# A hard sphere and a hard dumbbell: how the site–site function responds

## Model and question

Model a hydrogen molecule in a process gas as a rigid dumbbell: two identical hard sites of diameter $d$ whose centres are a distance $L$ apart. The centre of a hard-sphere probe of diameter $d_p$ cannot come closer to either site centre than the collision diameter $s=(d+d_p)/2$. The pair energy is infinite for an overlap and zero otherwise.

The premises are classical statistics, no external field, $0<L\le 2s$, and the zero-density limit, in which no third particle affects the pair. We take the assumed parameters $L$ = 0.74 Å, $d$ = 2.6 Å and $d_p$ = 3.4 Å. They give $s$ = 3 Å and an elongation $x=L/s$ = 0.247. All numbers below belong to this model.

The site–site function $g(r)$ is the probability density for finding the probe centre at a point a distance $r$ from one chosen site, divided by its value at large distance. At zero density it is the Boltzmann factor of the pair, averaged over all bond directions with the chosen site held fixed.

**Question.** In which direction, and by how much, do $g(r)$ and the volume excluded to the probe change in each of these cases? The fractional step is $f$ = 10 %.

1. The bond is stretched by the fraction $f$ at fixed $s$.
2. The probe is enlarged so that $s$ grows by the fraction $f$ at fixed $L$.
3. All lengths grow by the fraction $f$.
4. The temperature is doubled at fixed $s$ and $L$.
5. The bond is shrunk towards zero length at fixed $s$.

## The site–site function

Put site 1 at the origin and the probe at distance $r$. Let $\theta$ be the angle between the direction to site 2 and the direction to the probe. For $r<s$ the probe overlaps site 1, so $g=0$. For $r>s$ it must also clear site 2, which by the law of cosines requires

$$r^2+L^2-2rL\cos\theta\ge s^2,\qquad\text{or}\qquad \cos\theta\le u_0=\frac{r^2+L^2-s^2}{2rL}.$$

The blocked bond directions thus form a cone around the direction to the probe. In the average over directions, $\cos\theta$ is uniform between $-1$ and $1$, so the allowed fraction is $(1+u_0)/2$ when $u_0$ lies in that interval.

For $r>s$, $u_0$ is positive, and it is below 1 when $|r-L|<s$. The premise $L\le 2s$ ensures $L-r<s$, which leaves the condition $r<s+L$. Beyond that distance no direction is blocked. Hence

$$g(r)=\begin{cases}0, & r<s,\\[4pt] \dfrac{(r+L)^2-s^2}{4rL}, & s<r<s+L,\\[8pt] 1, & r\ge s+L.\end{cases}\tag{1}$$

Four quantities summarise this function. The first is the **contact value**, the limit as $r$ approaches $s$ from above:

$$g_c=\frac12+\frac{L}{4s}.\tag{2}$$

Within the layer $s<r<s+L$ the slope is $(r^2+s^2-L^2)/(4Lr^2)$, and outside it the slope is zero. At the outer edge $g$ is continuous but its slope drops, forming a cusp. The **cusp position** $r_c$ and the **cusp strength** $J$, defined as that drop in slope, are

$$r_c=s+L,\qquad J=\frac{s}{2L(s+L)}=\frac{1}{2L(1+x)}.\tag{3}$$

The **excluded volume** $V$, which the probe centre cannot enter, is the same for every bond direction. It therefore equals the integral of the direction-averaged blocking probability $1-g$:

$$V=\int_0^\infty 4\pi r^2\,[1-g(r)]\,dr=\frac{4\pi}{3}s^3+\pi s^2L-\frac{\pi}{12}L^3.\tag{4}$$

This volume is the union of two spheres of radius $s$ centred on the sites. They meet in a circle of area $\pi(s^2-L^2/4)$, which equals $\partial V/\partial L$. A fraction $g_c$ of each sphere's surface lies outside the other, so the exposed area is $A=8\pi s^2g_c$, which equals $\partial V/\partial s$.

## Predictions by reasoning

The sizes predicted for changes 1 to 3 are relative changes to first order in $f$.

**1. Longer bond.** At contact the edge of the blocked cone is at $\cos\theta=L/(2s)$. A longer bond narrows the cone, so $g_c$ rises. The term $L/(4s)$ grows by the fraction $f$ while the term $1/2$ stays fixed, giving a rise of $fx/(2+x)$ = 1.10 %.

The cusp moves outward by $fL$. The function now makes a smaller climb across a wider layer, so we expect a weaker cusp. Both $L$ and $1+x$ grow in the denominator of Eq. (3), giving $-f(1+2x)/(1+x)$ = −12.0 %. Pulling the spheres apart inserts a slab of thickness $fL$ at the circle where they meet, which adds 1.54 % to $V$.

**2. Larger probe.** The probe diameter becomes 4 Å. Now $L/(2s)$ decreases and the blocked cone widens towards a hemisphere, so $g_c$ falls. Because $g_c$ is a function of $L/s$, the first-order fall equals the rise in change 1.

The cusp moves outward by $fs$. The layer keeps its width while the climb across it increases, so we expect a stronger cusp. The factor $1+x$ in Eq. (3) gives $fx/(1+x)$ = 1.98 %. The excluded volume gains a coat of area $A$ and thickness $fs$, which adds 28.5 %.

**3. All lengths scaled.** Scaling preserves angles, so the blocked cone at contact and $g_c$ stay the same. The other quantities follow their dimensions: $r_c$ is a length and changes by $f$, $J$ is an inverse length and changes by $-f$, and $V$ changes by $3f$.

**4. Higher temperature.** The Boltzmann factor is 0 for an overlap and 1 otherwise at any positive temperature. We predict no change in any of the four quantities.

**5. Vanishing bond.** The blocked cone at contact opens to a hemisphere, so $g_c$ falls to $1/2$. The layer closes, and the excluded region becomes a single sphere of radius $s$.

## Calculation

The table evaluates Eqs. (2) to (4) at the changed lengths. The last three columns give relative changes in percent, with the first-order predictions in parentheses.

| Quantity | Starting value | 1. Longer bond | 2. Larger probe | 3. All lengths |
|---|---|---|---|---|
| $g_c$ | 0.562 | +1.10 (+1.10) | −0.998 (−1.10) | 0 (0) |
| $r_c$ | 3.74 Å | +1.98 (+1.98) | +8.02 (+8.02) | +10 (+10) |
| $J$ | 0.542 Å⁻¹ | −10.9 (−12.0) | +1.83 (+1.98) | −9.09 (−10) |
| $V$ | 134 Å³ | +1.54 (+1.54) | +31.2 (+28.5) | +33.1 (+30) |

Every predicted sign is confirmed. The sizes coincide for $r_c$, and for $g_c$ under stretching, because these dependences are linear. With the larger probe, $V$ grows by more than predicted because the area $A$ itself increases as the coat is added. The volume grows in all three columns while $g_c$ rises, falls or stays fixed, so a change in the contact value does not by itself determine the change in excluded volume.

The cusp, where $g$ reaches 1, moves outward in all three changes, whereas the jump at contact moves only when $s$ grows, and its height barely changes. The curves show Eq. (1) for the starting values $s$ = 3 Å and $L$ = 0.74 Å and for changes 1 to 3 with $f$ = 10 %, with $r$ always measured in units of the starting $s$. The longer bond widens the layer and flattens the climb, the larger probe shifts the layer at unchanged width, and scaling all lengths both shifts and widens it.

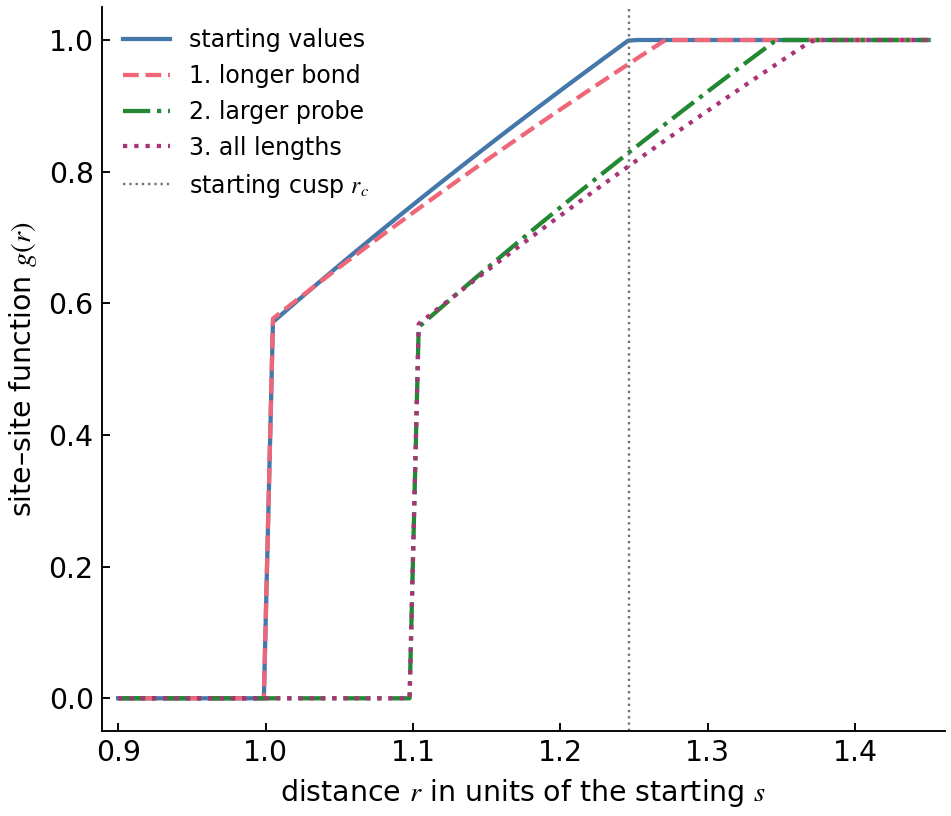

For change 4, Eq. (1) contains no temperature, and all four changes are zero.

For change 5, the limit $L\to0$ changes $g_c$ by −11.0 %, $r_c$ by −19.8 % and $V$ by −15.5 %, while $J$ diverges as $1/(2L)$. At any fixed $r>s$, however, $g=1$ as soon as $L<r-s$. The limits $L\to0$ and $r\to s$ therefore do not commute. The two contact values of $1/2$ add up to give $A=4\pi s^2$, the area of one sphere.

## The sign depends on where you look

Stretching the bond raises $g$ at contact. It also lets site 2 reach a probe at the old cusp position, so there $g$ must drop below 1. The response must change sign within the layer.

For a stretch from $L$ to $L'=(1+f)L$, Eq. (1) gives, in the range $s<r<s+L$,

$$g(r;L')-g(r;L)=\frac{L'-L}{4r}\left(1-\frac{r^2-s^2}{LL'}\right).\tag{5}$$

The difference vanishes at $r=\sqrt{s^2+LL'}$ = 3.10 Å. It is positive at smaller distances in the layer and negative at larger ones. The same stretch thus raises the contact value from 0.562 to 0.568 and lowers $g$ at the middle of the original layer, $r$ = 3.37 Å, from 0.791 to 0.775.